## Excess noise for an arbitrary field profile

### Premises and conventions

The high-field region of an avalanche photodiode occupies $0\le x\le W$. Electrons drift towards $+x$ and holes towards $-x$. Let $a(x)$ and $b(x)$ be the ionization coefficients of electrons and holes, that is, the probabilities per unit path length that a carrier at $x$ creates an electron–hole pair. The derivation rests on these premises:

1. $a$ and $b$ are non-negative, bounded and piecewise continuous functions of position. They do not depend on the history of the carrier (local model).
2. Ionization events of different carriers, and of one carrier on separate parts of its path, are independent.
3. Each carrier crosses the remaining region without recombination or trapping, and no carriers ionize outside $0\le x\le W$.
4. The field is static and is not altered by the avalanche.
5. The diode is below breakdown. With
$$
G(x)=\int_0^x\,[a(x')-b(x')]\,dx',\qquad J=\int_0^W a(x)\,e^{-G(x)}\,dx ,
$$
this means $J<1$.

Let $N(x)$ be the random total number of pairs that result from one pair placed at $x$, the initial pair included. Write
$$
M(x)=\langle N(x)\rangle ,\qquad Q(x)=\langle N(x)^2\rangle .
$$
$M(x)$ is the position-dependent gain. An electron injected at $x=0$ is equivalent to a pair placed there, because the hole of that pair leaves at once. The gain for electron injection is therefore $M(0)$, and the excess noise factor is
$$
F=\frac{Q(0)}{M(0)^2}.
$$

The result to be derived is
$$
\boxed{\,F=2+\frac{1}{M(0)}\left[2\int_0^W b(x)\,M(x)^2\,dx-M(W)^2\right]}
$$

### Moments of a sum over ionization events

Consider the pair placed at $x$. Its hole travels from $x$ to $0$, and its electron from $x$ to $W$. By premises 1 and 2, the ionization events of these two carriers form a Poisson process on $[0,W]$ with density
$$
\lambda_x(x')=\begin{cases} b(x'), & x'<x,\\ a(x'), & x'>x.\end{cases}
$$
Each event at $x'$ places a new pair there, which starts an independent avalanche of size $N(x')$. Hence
$$
N(x)=1+S,\qquad S=\sum_{i=1}^{n}N_i(x_i),
$$
where $n$ is the number of events.

Let $\Lambda=\int_0^W\lambda_x\,dx'$. If $\Lambda=0$, then $S=0$. Otherwise, given $n$, the unordered event positions are independent with probability density $\lambda_x/\Lambda$. Each term of $S$ then has the moments
$$
\mu_1=\frac1\Lambda\int_0^W\lambda_x M\,dx',\qquad
\mu_2=\frac1\Lambda\int_0^W\lambda_x Q\,dx'.
$$
Squaring the sum gives $n$ diagonal terms and $n(n-1)$ products of independent terms. For a Poisson variable $\langle n\rangle=\Lambda$ and $\langle n(n-1)\rangle=\Lambda^2$, so
$$
\langle S\rangle=\Lambda\mu_1,\qquad
\langle S^2\rangle=\Lambda\mu_2+\Lambda^2\mu_1^2,\qquad
\operatorname{Var}S=\Lambda\mu_2 .
$$
Define the linear operator
$$
(\mathcal K f)(x)=\int_0^x b(x')f(x')\,dx'+\int_x^W a(x')f(x')\,dx'.
$$
Since adding 1 does not change a variance, the two moments obey
$$
M=1+\mathcal K M,\qquad Q-M^2=\mathcal K Q. \tag{1}
$$

The same calculation gives $F$ its meaning as a noise factor. Let electrons be injected as a Poisson process, and let $\nu$ be the mean number injected in a chosen time. Each avalanche of size $N$ delivers the charge $qN$, where $q$ is the elementary charge. The total charge from all avalanches started in that time has variance
$$
q^2\nu\,Q(0)=q^2\nu\,M(0)^2F.
$$
A deterministic gain $M(0)$ would give $q^2\nu M(0)^2$. Thus $F$ is the factor by which random multiplication raises the variance.

### The gain, and finiteness of both moments

Consider the function
$$
m(x)=\frac{e^{-G(x)}}{1-J}. \tag{2}
$$
It is positive and satisfies $m'=(b-a)m$ wherever $a$ and $b$ are continuous. Differentiating the limits of the integrals in $\mathcal K m$ gives $(\mathcal K m)'=(b-a)m$ as well. Thus $m-\mathcal K m$ is constant. Its value at $x=0$ is
$$
m(0)-\int_0^W a\,m\,dx=\frac{1-J}{1-J}=1,
$$
so $m=1+\mathcal K m$, and in particular $m\ge1$.

To show that $m$ is the mean gain, count pairs up to generation $j$, with the initial pair as generation 0. Let $M_j$ and $Q_j$ be the first two moments of this count. The argument that led to (1) gives
$$
M_{j+1}=1+\mathcal K M_j,\qquad Q_{j+1}=M_{j+1}^2+\mathcal K Q_j,\qquad M_0=Q_0=1 .
$$
The operator $\mathcal K$ preserves inequalities because $a,b\ge0$. From $M_j\le m$ follows
$$
M_{j+1}\le 1+\mathcal K m=m,
$$
and the induction starts with $M_0=1\le m$. Let $B$ be the maximum of $m$. If $Q_j\le B^2m$, then
$$
Q_{j+1}\le B^2+B^2\mathcal K m=B^2m ,
$$
and this induction starts with $Q_0=1\le B^2m$.

The counts grow with $j$ towards $N(x)$. By monotone convergence their moments tend to $M$ and $Q$, which are therefore finite and obey (1). Differentiating the first equation in (1) gives
$$
M'(x)=[b(x)-a(x)]\,M(x), \tag{3}
$$
so $M(x)=M(0)e^{-G(x)}$. Setting $x=0$ in (1) then gives $M(0)=1+M(0)J$. Hence $M=m$, and
$$
M(0)=\frac1{1-J},\qquad M(x)=M(0)\,e^{-G(x)}. \tag{4}
$$

### The second moment

Differentiate the second equation in (1):
$$
Q'-2MM'=(b-a)Q .
$$
Equation (3) permits the substitution $b-a=M'/M$. Now write $Q=Mr$, which is allowed because $M>0$. The left side is $M'r+Mr'-2MM'$, and the right side is $M'r$. After cancellation,
$$
r'=2M' .
$$
Both $r$ and $M$ are continuous, so integration across any steps in $a$ or $b$ introduces no further constants. It follows that $r=2M+C$ and
$$
Q(x)=2M(x)^2+C\,M(x), \tag{5}
$$
with one constant $C$ for the whole region.

The constant follows from (1) at $x=W$, where the integral over $a$ vanishes:
$$
Q(W)-M(W)^2=\int_0^W bQ\,dx .
$$
Insert (5) on both sides:
$$
M(W)^2+C\,M(W)=2\int_0^W bM^2dx+C\int_0^W bM\,dx .
$$
The first equation in (1), taken at $x=W$, gives $\int_0^W bM\,dx=M(W)-1$. The terms $C\,M(W)$ cancel, leaving
$$
C=2\int_0^W b(x)M(x)^2\,dx-M(W)^2. \tag{6}
$$
At $x=0$, equation (5) yields
$$
F=\frac{2M(0)^2+C\,M(0)}{M(0)^2}=2+\frac{C}{M(0)},
$$
which is the boxed result.

### An equivalent form and two limits

By (3),
$$
\int_0^W(a-b)M^2dx=-\int_0^W MM'\,dx=\frac{M(0)^2-M(W)^2}{2}.
$$
Adding twice this integral to the integral term in (6) gives the equivalent expression
$$
C=2\int_0^W a(x)M(x)^2\,dx-M(0)^2. \tag{7}
$$

**Electrons alone ionize.** For $b=0$, equation (1) gives $M(W)=1$, and therefore $F=2-1/M(0)$.

**Constant ratio.** Let $b(x)=k\,a(x)$ with constant $k\ne1$. Subtracting $k$ times (7) from (6) removes the integral:
$$
(1-k)C=kM(0)^2-M(W)^2 .
$$
Equation (1) at the two ends gives $M(W)=1+k[M(0)-1]$. Substitution and expansion of the square yield
$$
F=kM(0)+(1-k)\left[2-\frac1{M(0)}\right]. \tag{8}
$$
For $k=1$, (3) makes $M$ constant and (1) gives $M(0)\int_0^W a\,dx=M(0)-1$. The boxed result then becomes $F=M(0)$, in agreement with (8).

### Numerical illustration: InAlAs multiplication region with a graded charge layer

Consider a model of an InAlAs structure in which electrons enter a p-type charge layer at $x=0$, cross its thickness $d$, and then cross an undoped multiplication layer of thickness $w$. Thus $W=d+w$. The charge layer is fully depleted, and its ionized acceptor density is graded as
$$
N_A(x)=N_0\left(1-\frac xd\right),\qquad 0\le x\le d .
$$
Let $E$ denote the magnitude of the field, which points towards $-x$. With mobile charge omitted, Gauss's law reads $dE/dx=qN_A/(\varepsilon_r\varepsilon_0)$. Integration back from $x=d$, where $E=E_m$, gives
$$
E(x)=E_m-\Delta E\,(1-u)^2,\qquad
\Delta E=\frac{qN_0d}{2\varepsilon_r\varepsilon_0},\qquad u=\frac xd .
$$
In the multiplication layer $E=E_m$.

The model takes the local ionization laws
$$
a=a_m e^{-(E_m-E)/E_a},\qquad b=b_m e^{-(E_m-E)/E_b}.
$$
All parameters in the following table are assumed.

| Assumed parameter | Value |
|---|---|
| $d$ | 100 nm |
| $w$ | 300 nm |
| $N_0$ | 6 × 10¹⁷ cm⁻³ |
| $\varepsilon_r$ | 12.5 |
| $E_m$ | 6.5 × 10⁵ V/cm |
| $a_m$ | 4.5 × 10⁴ cm⁻¹ |
| $b_m$ | 10⁴ cm⁻¹ |
| $E_a$ | 1.2 × 10⁵ V/cm |
| $E_b$ | 9 × 10⁴ V/cm |

The field rises by $\Delta E=$ 4.34 × 10⁵ V/cm across the charge layer. This is less than $E_m$, so the field keeps its direction.

Set $\sigma_a=\Delta E/E_a$ and $\sigma_b=\Delta E/E_b$. In the charge layer,
$$
a=a_me^{-\sigma_a(1-u)^2},\qquad b=b_me^{-\sigma_b(1-u)^2}.
$$
Integrating these Gaussians gives $G=G_1(u)$ with
$$
\begin{aligned}
G_1(u)={}&a_md\sqrt{\frac{\pi}{4\sigma_a}}\left[\operatorname{erf}\sqrt{\sigma_a}-\operatorname{erf}\!\big(\sqrt{\sigma_a}(1-u)\big)\right]\\
&-b_md\sqrt{\frac{\pi}{4\sigma_b}}\left[\operatorname{erf}\sqrt{\sigma_b}-\operatorname{erf}\!\big(\sqrt{\sigma_b}(1-u)\big)\right].
\end{aligned}
$$
Let $g=G_1(1)$ and $\gamma=(a_m-b_m)w$. In the multiplication layer $G=g+(a_m-b_m)(x-d)$, so $G(W)=g+\gamma$. Splitting the integral $J$ at $x=d$ gives
$$
J=a_md\int_0^1e^{-\sigma_a(1-u)^2-G_1(u)}du+\frac{a_m}{a_m-b_m}e^{-g}\left(1-e^{-\gamma}\right).
$$
The value is $J=$ 0.8979, which is below 1 as premise 5 requires. Equation (4) gives
$$
M(0)=\frac1{1-J},\qquad M(W)=M(0)e^{-g-\gamma},
$$
with $M(0)=$ 9.79 and $M(W)=$ 2.90.

The integral in the noise formula is split in the same way:
$$
\int_0^W bM^2dx=M(0)^2\left[b_md\int_0^1e^{-\sigma_b(1-u)^2-2G_1(u)}du+\frac{b_m}{2(a_m-b_m)}e^{-2g}\left(1-e^{-2\gamma}\right)\right].
$$
It equals 11.8. The boxed result then gives
$$
F=2+\frac{2\int_0^W bM^2dx-M(W)^2}{M(0)},
$$
that is, $F=$ 3.56 for this model.

For comparison, a region with the constant ratio $k=b_m/a_m=$ 0.222 and the same gain $M(0)$ has $F=$ 3.65 by (8). In the graded charge layer the ratio is
$$
\frac{b}{a}=\frac{b_m}{a_m}\,e^{-(\sigma_b-\sigma_a)(1-u)^2},
$$
which is below $b_m/a_m$ for $u<1$ because $E_b<E_a$. With the assumed parameters, the complete profile has a lower excess noise factor than the constant-ratio region at equal gain.

How does this difference in excess noise depend on the gain? The plot shows $F$ against $M(0)$ for the complete profile, where the thickness $w$ is adjusted to set the gain and all other parameters keep their tabulated values, and for a region with the constant ratio $k=$ 0.222. The two curves nearly coincide at low gain and separate as the gain rises, with the complete profile remaining the less noisy one over the plotted range.

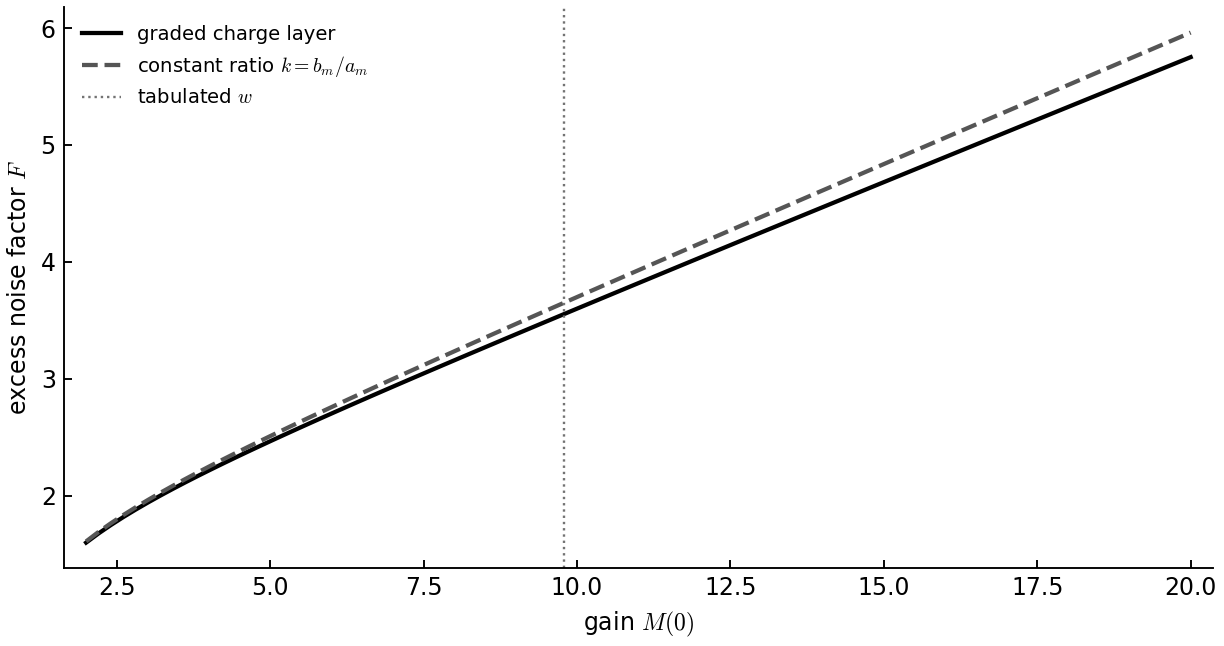

